\noindent\textbf{Student.} An adsorbed copper alkoxide has to exchange a ligand with the alkylaluminium coreactant, and the exchanged complex then has to eliminate to metal. Why is the metal yield not the probability of the first step times the probability of the second?

\textbf{Lecturer.} Because a complex that undoes its exchange is not lost: it is back at the start, where it can exchange again or desorb. We count those returns in a model. Let $A$ be the adsorbed alkoxide $\mathrm{Cu(OR)_2}$ and let the coreactant be $\mathrm{AlR'_3}$, with $\mathrm{R}$ and $\mathrm{R'}$ alkyl groups. Transmetalation swaps an alkoxide on copper for an alkyl on aluminium and gives the exchanged state $B$, which we take to be the adsorbed pair $\mathrm{Cu(OR)R'\cdot AlR'_2(OR)}$. The pair either reverts to $A$, returning the coreactant to the gas, or eliminates to copper metal $M$ and volatile products. The original complex can also desorb intact, an outcome called $D$:
\begin{equation}
D\xleftarrow{\;k_d\;}A\underset{k_{-1}}{\overset{k_1}{\rightleftharpoons}}B\xrightarrow{\;k_2\;}M .
\label{scheme}
\end{equation}

\textbf{Student.} The exchange needs two molecules. How can it have a first-order rate constant?

\textbf{Lecturer.} That follows from the first of four premises. First, the temperature and the coreactant pressure are constant from $t=0$ on, and $k_1$ is a fixed coefficient times that pressure. Second, the aluminium fragment stays bound in $B$, so reversal and elimination are first order too. Third, the complexes are independent, and the chance per unit time of each step depends on the present state and not on the past. Fourth, $A$ is the only state that desorbs, nothing readsorbs, and metal stays metal. All four rate constants are positive. Every complex is in $A$ at $t=0$, and the yield $Y$ is the probability that it ends in $M$ if these conditions are held indefinitely.

\subsection*{Two surface states in closed form}

\textbf{Student.} Then I want the whole time dependence, with no step assumed fast.

\textbf{Lecturer.} Write $P_A$, $P_B$, $P_M$ and $P_D$ for the four probabilities. The total exit rates from $A$ and from $B$ are
\begin{equation}
\alpha=k_1+k_d,\qquad \beta=k_{-1}+k_2 ,
\end{equation}
and with a dot for the time derivative, scheme \eqref{scheme} reads
\begin{equation}
\begin{aligned}
\dot P_A&=-\alpha P_A+k_{-1}P_B, & \dot P_D&=k_dP_A,\\
\dot P_B&=k_1P_A-\beta P_B, & \dot P_M&=k_2P_B .
\end{aligned}
\label{rates}
\end{equation}
The right-hand sides add to zero, so the probabilities keep the sum 1. The two surface states form a closed linear problem,
\begin{equation}
\frac{d}{dt}\begin{pmatrix}P_A\\P_B\end{pmatrix}=-\mathbf L\begin{pmatrix}P_A\\P_B\end{pmatrix},\qquad
\mathbf L=\begin{pmatrix}\alpha&-k_{-1}\\-k_1&\beta\end{pmatrix},
\end{equation}
whose determinant and eigenvalues are
\begin{equation}
\Delta=\alpha\beta-k_1k_{-1}=k_1k_2+k_d(k_{-1}+k_2),
\end{equation}
\begin{equation}
\lambda_\pm=\tfrac12\left[\alpha+\beta\pm\sqrt{(\alpha-\beta)^2+4k_1k_{-1}}\right].
\end{equation}

\textbf{Student.} Could a complex shuttle between $A$ and $B$ forever, so that it never reaches either outcome?

\textbf{Lecturer.} That has probability zero. The square root is real and nonzero, so the eigenvalues are real and distinct. Their sum $\alpha+\beta$ and their product $\Delta$ are positive, so both are positive and both surface populations decay. The initial conditions $P_B(0)=0$ and $\dot P_B(0)=k_1$ fix the combination of exponentials in $P_B$, and $P_A=(\dot P_B+\beta P_B)/k_1$ then gives the other population:
\begin{equation}
P_B=\frac{k_1\left(e^{-\lambda_-t}-e^{-\lambda_+t}\right)}{\lambda_+-\lambda_-},
\label{pb}
\end{equation}
\begin{equation}
P_A=\frac{(\beta-\lambda_-)e^{-\lambda_-t}+(\lambda_+-\beta)e^{-\lambda_+t}}{\lambda_+-\lambda_-}.
\label{pa}
\end{equation}
Integrating $k_2P_B$ from $0$ to $t$ and using $\lambda_+\lambda_-=\Delta$, we obtain
\begin{equation}
P_M=\frac{k_1k_2}{\Delta}\left[1-\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-}\right].
\label{pm}
\end{equation}
The bracket tends to 1 at long times, which leaves the yield
\begin{equation}
\boxed{Y=\frac{k_1k_2}{k_1k_2+k_d(k_{-1}+k_2)}}
\label{yield}
\end{equation}

\textbf{Student.} Where has my product of two probabilities gone?

\textbf{Lecturer.} It is the first term of a series. A complex that enters $A$ is still on that visit a time $t$ later with probability $e^{-\alpha t}$, so it leaves by exchange with probability $\int_0^\infty k_1e^{-\alpha t}\,dt$. This integral and its counterpart for $B$ give the branching probabilities
\begin{equation}
p=\frac{k_1}{\alpha},\qquad q=\frac{k_2}{\beta}.
\end{equation}
Your product $pq$ is the chance of making metal at the first attempt. A round trip $A\to B\to A$ has probability $r=p(1-q)$, and any number of round trips may come before the successful attempt:
\begin{equation}
Y=pq\sum_{n=0}^{\infty}r^n=\frac{pq}{1-p+pq}=\frac{k_1q}{k_1q+k_d}.
\label{series}
\end{equation}
Multiplying numerator and denominator by $\beta$ restores \eqref{yield}. Since $pq=(1-r)Y$, your product misses the fraction $r$ of all the metal formed.

\subsection*{Why one surface state is not enough}

\textbf{Student.} I can get the same answer with less work. I set $\dot P_B=0$, so that $P_B=k_1P_A/\beta$. Then $A$ turns into metal with an effective rate constant, and a single surface state gives
\begin{equation}
k_{\rm eff}=\frac{k_1k_2}{k_{-1}+k_2}=k_1q,\qquad
P_M^{(1)}=\frac{k_{\rm eff}}{k_{\rm eff}+k_d}\left[1-e^{-(k_{\rm eff}+k_d)t}\right].
\label{one}
\end{equation}
The prefactor is your $Y$. Is \eqref{yield} just a steady-state approximation?

\textbf{Lecturer.} No. By \eqref{pb}, $\dot P_B$ vanishes at a single finite time,
\begin{equation}
t_*=\frac{\ln(\lambda_+/\lambda_-)}{\lambda_+-\lambda_-},
\end{equation}
when $P_B$ passes through its maximum. What makes your shortcut work is that the \emph{integral} of $\dot P_B$ vanishes, because $B$ starts empty and ends empty. Define $T_A=\int_0^\infty P_A\,dt$ and $T_B=\int_0^\infty P_B\,dt$, the mean total times that a complex spends in each state. Integrating \eqref{rates} over all time gives
\begin{equation}
-1=-\alpha T_A+k_{-1}T_B,\qquad 0=k_1T_A-\beta T_B .
\label{balance}
\end{equation}
The second equation is your steady-state condition, written for the integrals, where it holds for any positive rate constants. The solution is
\begin{equation}
T_A=\frac{\beta}{\Delta},\qquad T_B=\frac{k_1}{\Delta},\qquad Y=k_2T_B,\qquad 1-Y=k_dT_A .
\label{times}
\end{equation}
The yield depends on these integrals and not on the shapes of the curves, so your route reaches it too.

\textbf{Student.} If one state gives the right yield, why call the two-state model the smallest?

\textbf{Lecturer.} A reversible exchange needs a state on each side, and you had to borrow $k_{\rm eff}$ from the model that has both. The time dependence also separates them. Any model that starts in a single surface state with a nonzero constant rate to metal produces metal linearly in $t$ at first. Expanding \eqref{pm} gives instead
\begin{equation}
P_M=\tfrac12k_1k_2t^2+O(t^3),
\end{equation}
because two steps must occur in succession. No choice of rate constants in a one-state model reproduces that start.

\subsection*{The model with numbers}

\textbf{Student.} Give me a case in which $B$ is well populated, so that the two descriptions really differ.

\textbf{Lecturer.} Take the assumed values $k_1=12\,\mathrm{s^{-1}}$, $k_{-1}=6\,\mathrm{s^{-1}}$, $k_2=2\,\mathrm{s^{-1}}$ and $k_d=1\,\mathrm{s^{-1}}$. Every number that follows belongs to this model and not to a particular copper precursor. We find $\Delta=32\,\mathrm{s^{-2}}$, $\lambda_+=19.3\,\mathrm{s^{-1}}$ and $\lambda_-=1.65\,\mathrm{s^{-1}}$, and the yield is $Y=0.750$. Equations \eqref{pb}, \eqref{pa}, \eqref{pm} and \eqref{one}, with $P_D=1-P_A-P_B-P_M$, give the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ (s) & $P_A$ & $P_B$ & $P_M$ & $P_D$ & $P_M^{(1)}$\\
\hline
0.05 & 0.574 & 0.367 & 0.022 & 0.038 & 0.136\\
0.2 & 0.271 & 0.473 & 0.162 & 0.094 & 0.413\\
1 & 0.069 & 0.130 & 0.593 & 0.209 & 0.736\\
2 & 0.013 & 0.025 & 0.720 & 0.242 & 0.750\\
$\infty$ & 0 & 0 & 0.750 & 0.250 & 0.750\\
\hline
\end{tabular}
\end{center}

The exchanged state peaks at $t_*=0.139$ s, when it holds a fraction 0.493 of the complexes. In the first row your one-state curve overestimates the metal by a factor of 6.28, yet both curves end at the same yield. The branching probabilities are $p=0.923$ and $q=0.250$, so the first attempt contributes $pq=0.231$. A fraction $r=0.692$ of the metal comes from complexes that reverted at least once. The mean times are $T_A=0.250$ s and $T_B=0.375$ s, and a complex makes on average $k_1T_A=3$ forward exchanges.

As time $t$ advances in the plot, with $k_1=12\,\mathrm{s^{-1}}$, $k_{-1}=6\,\mathrm{s^{-1}}$, $k_2=2\,\mathrm{s^{-1}}$ and $k_d=1\,\mathrm{s^{-1}}$ held fixed, $P_A$ falls quickly while $P_B$ rises to its maximum at $t_*$, and then both drain slowly into metal and desorbed complexes. Your one-state curve $P_M^{(1)}$ starts linearly and runs ahead of the full $P_M$, which starts quadratically, because it leaves out the time spent in $B$. Both approach the same yield $Y=0.750$.

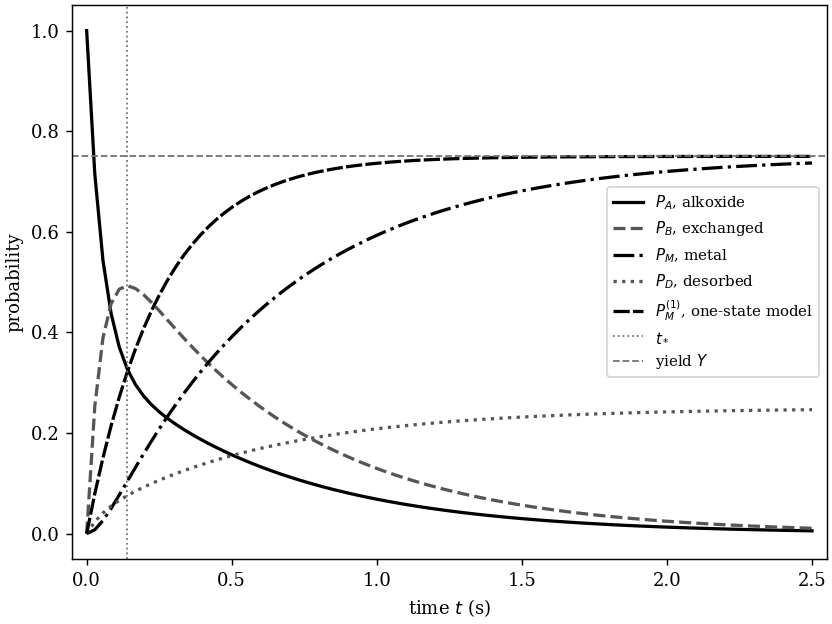

\textbf{Student.} The exchange has the equilibrium ratio $K=k_1/k_{-1}=2$ at this pressure, which would put a fraction $K/(1+K)=0.667$ in $B$. How can the yield exceed that?

\textbf{Lecturer.} That fraction describes two states with no exits. Here elimination keeps draining $B$ and exchange keeps refilling it, so \eqref{yield} tends to 1 as $k_d\to0$, whatever $K$ is. To see where $K$ enters, write the ratio of lost complexes to converted ones:
\begin{equation}
\frac{1-Y}{Y}=\frac{k_d}{k_1}+\frac{k_d}{Kk_2}.
\label{odds}
\end{equation}
The first term compares desorption with forward exchange and equals 0.0833. The second is the price of reversibility and equals 0.250, the larger of the two in our example. Making the exchange infinitely fast at fixed $K$ removes the first term and gives $Y=Kk_2/(Kk_2+k_d)=0.800$. Making it irreversible, $k_{-1}\to0$, removes the second and gives $Y=p=0.923$. Both limits are upper bounds on the yield, since each drops a positive term.

\textbf{Student.} In the irreversible limit $k_2$ has disappeared. Surely slow elimination costs something.

\textbf{Lecturer.} It costs time, because $T_B$ becomes $p/k_2$. It costs no metal, because a complex in $B$ then has elimination as its sole exit. With reversal allowed, a slow elimination sends the complex back to $A$ more often, and each return exposes it to desorption again.

\subsection*{The general statement}

\textbf{Student.} Your alkoxide has two ligands, and you exchanged one. If I add a second exchange, or several parallel routes, does the result survive?

\textbf{Lecturer.} Its form does. Keep the four premises, but replace $B$ by any finite set of exchanged states $B_j$, entered from $A$ at rates $k_{1,j}$. Let $B_j$ pass to $B_l$ at rate $w_{jl}$, eliminate to metal at rate $e_j$, and possibly return to $A$, with a total exit rate $\Gamma_j$. None of these states desorbs, and from each there is a path to $A$ or to $M$, so a complex leaves the set with probability 1. Let $q_j$ be the probability that a complex in $B_j$ reaches metal before it returns to $A$. Sorting the histories by their next step gives
\begin{equation}
\Gamma_jq_j=e_j+\sum_{l\ne j}w_{jl}\,q_l .
\label{commit}
\end{equation}
A complex that returns to $A$ starts afresh, by the third premise, and again has the yield $Y$. The same sorting applied to $A$ therefore gives
\begin{equation}
\Bigl(k_d+\sum_jk_{1,j}\Bigr)Y=\sum_jk_{1,j}\left[q_j+(1-q_j)Y\right].
\end{equation}
The terms $\sum_jk_{1,j}Y$ cancel, and we are left with
\begin{equation}
Y=\frac{k_{\rm eff}}{k_{\rm eff}+k_d},\qquad k_{\rm eff}=\sum_jk_{1,j}\,q_j .
\label{general}
\end{equation}
With one exchanged state, \eqref{commit} reads $\beta q=k_2$, and \eqref{general} becomes \eqref{yield}. The small model thus has the full structure of the general result: desorption competes with the rate of those exchanges that end in metal before any return. Extra exchanged states change how the $q_j$ are computed.

\textbf{Student.} Show me that for my second exchange.

\textbf{Lecturer.} Let $B$ pass to a doubly exchanged state $C$ at rate $u$, and let $C$ revert to $B$ at rate $v$ or eliminate at rate $w$. Remove the direct elimination from $B$. Equation \eqref{commit} becomes
\begin{equation}
(k_{-1}+u)\,q_B=u\,q_C,\qquad (v+w)\,q_C=w+v\,q_B ,
\end{equation}
and eliminating $q_C$ gives
\begin{equation}
q_B=\frac{k_2^*}{k_{-1}+k_2^*},\qquad k_2^*=\frac{uw}{v+w}.
\end{equation}
So \eqref{yield} holds with $k_2^*$ in place of $k_2$. With the assumed values $u=4\,\mathrm{s^{-1}}$, $v=3\,\mathrm{s^{-1}}$ and $w=3\,\mathrm{s^{-1}}$ we get $k_2^*=2\,\mathrm{s^{-1}}$, equal to our earlier $k_2$, and the yield is again 0.750.

\textbf{Student.} Then the yield cannot tell me how many intermediates there are.

\textbf{Lecturer.} Correct: by \eqref{general} it fixes the ratio $k_{\rm eff}/k_d$ and nothing more. The mean time on the surface does distinguish these two models. The relation $1-Y=k_dT_A$ and the first equation of \eqref{balance} hold in both, so $T_A$ and $T_B$ are unchanged. State $C$ adds a time $T_C=Y/w$, because all the metal now comes through it. The total rises from 0.625 s to 0.875 s at the same yield.

\subsection*{A finite pulse and a second loss channel}

\textbf{Student.} A deposition cycle does not hold the coreactant pressure forever. What does the two-state model give when the pulse ends?

\textbf{Lecturer.} Let $k_1$ drop to zero at time $\tau$, keep the other rate constants, and let the purge last until both surface states are empty. A complex in $A$ must then desorb, while a complex in $B$ has one last chance $q$ of becoming metal. The yield of the cycle is
\begin{equation}
Y_\tau=P_M(\tau)+qP_B(\tau).
\end{equation}
By \eqref{rates} its derivative with respect to $\tau$ is $k_{\rm eff}P_A(\tau)$, so it rises with pulse length. Since $\dot P_D=k_dP_A$ and both quantities start from zero, $Y_\tau=(k_{\rm eff}/k_d)P_D(\tau)$. Inserting this in the sum of the four probabilities gives
\begin{equation}
Y_\tau=Y\left[1-P_A(\tau)-(1-q)P_B(\tau)\right].
\label{pulse}
\end{equation}
A pulse of 0.2 s gives $Y_\tau=0.281$, and reaching 99\% of $Y$ takes $\tau=2.70$ s.

\textbf{Student.} So the growth per cycle levels off with pulse length. Does that not mean that every adsorbed complex has been converted?

\textbf{Lecturer.} It does not. If $n_0$ complexes per unit area are present when the pulse begins, the cycle deposits $n_0Y_\tau$ copper atoms per unit area, and the plateau is $n_0Y$. In our example a fraction of at least 0.250 is lost however long the pulse lasts. Raising the coreactant pressure does raise the plateau, because it raises $k_1$. Solving \eqref{yield} for $k_1$ gives
\begin{equation}
k_1=\frac{k_d(k_{-1}+k_2)}{k_2}\,\frac{Y}{1-Y},
\end{equation}
so a yield of 0.95 needs $k_1=76\,\mathrm{s^{-1}}$, which is 6.33 times the original pressure. As $k_1\to\infty$ the time $T_A$ spent in the desorbing state tends to zero, and $Y$ tends to 1.

\textbf{Student.} That rests on your fourth premise. Suppose the exchanged complex can desorb too.

\textbf{Lecturer.} Give it a desorption rate $k_d'$. In $\mathbf L$ the entry $\beta$ becomes $\beta+k_d'$, so the determinant becomes $\Delta+\alpha k_d'$. The argument that led to \eqref{times} now gives
\begin{equation}
Y'=\frac{k_1k_2}{\Delta+\alpha k_d'},\qquad
\frac1{Y'}=1+\frac{k_d'}{k_2}+\frac{k_d(\beta+k_d')}{k_1k_2}.
\label{leak}
\end{equation}
With an assumed $k_d'=1\,\mathrm{s^{-1}}$ the yield falls to 0.533, and no pressure can lift it above $k_2/(k_2+k_d')=0.667$.

\textbf{Student.} Then the pressure dependence separates the two cases, even though a single yield cannot.

\textbf{Lecturer.} Yes. In both cases the reciprocal yield is a straight line in $1/k_1$, and hence in the reciprocal pressure. Its intercept is $1+k_d'/k_2$, which equals 1 precisely when the exchanged state does not desorb. In that case, for independent complexes that start in $A$, have constant first-order rates and do not readsorb, \eqref{leak} reduces to the yield \eqref{yield}.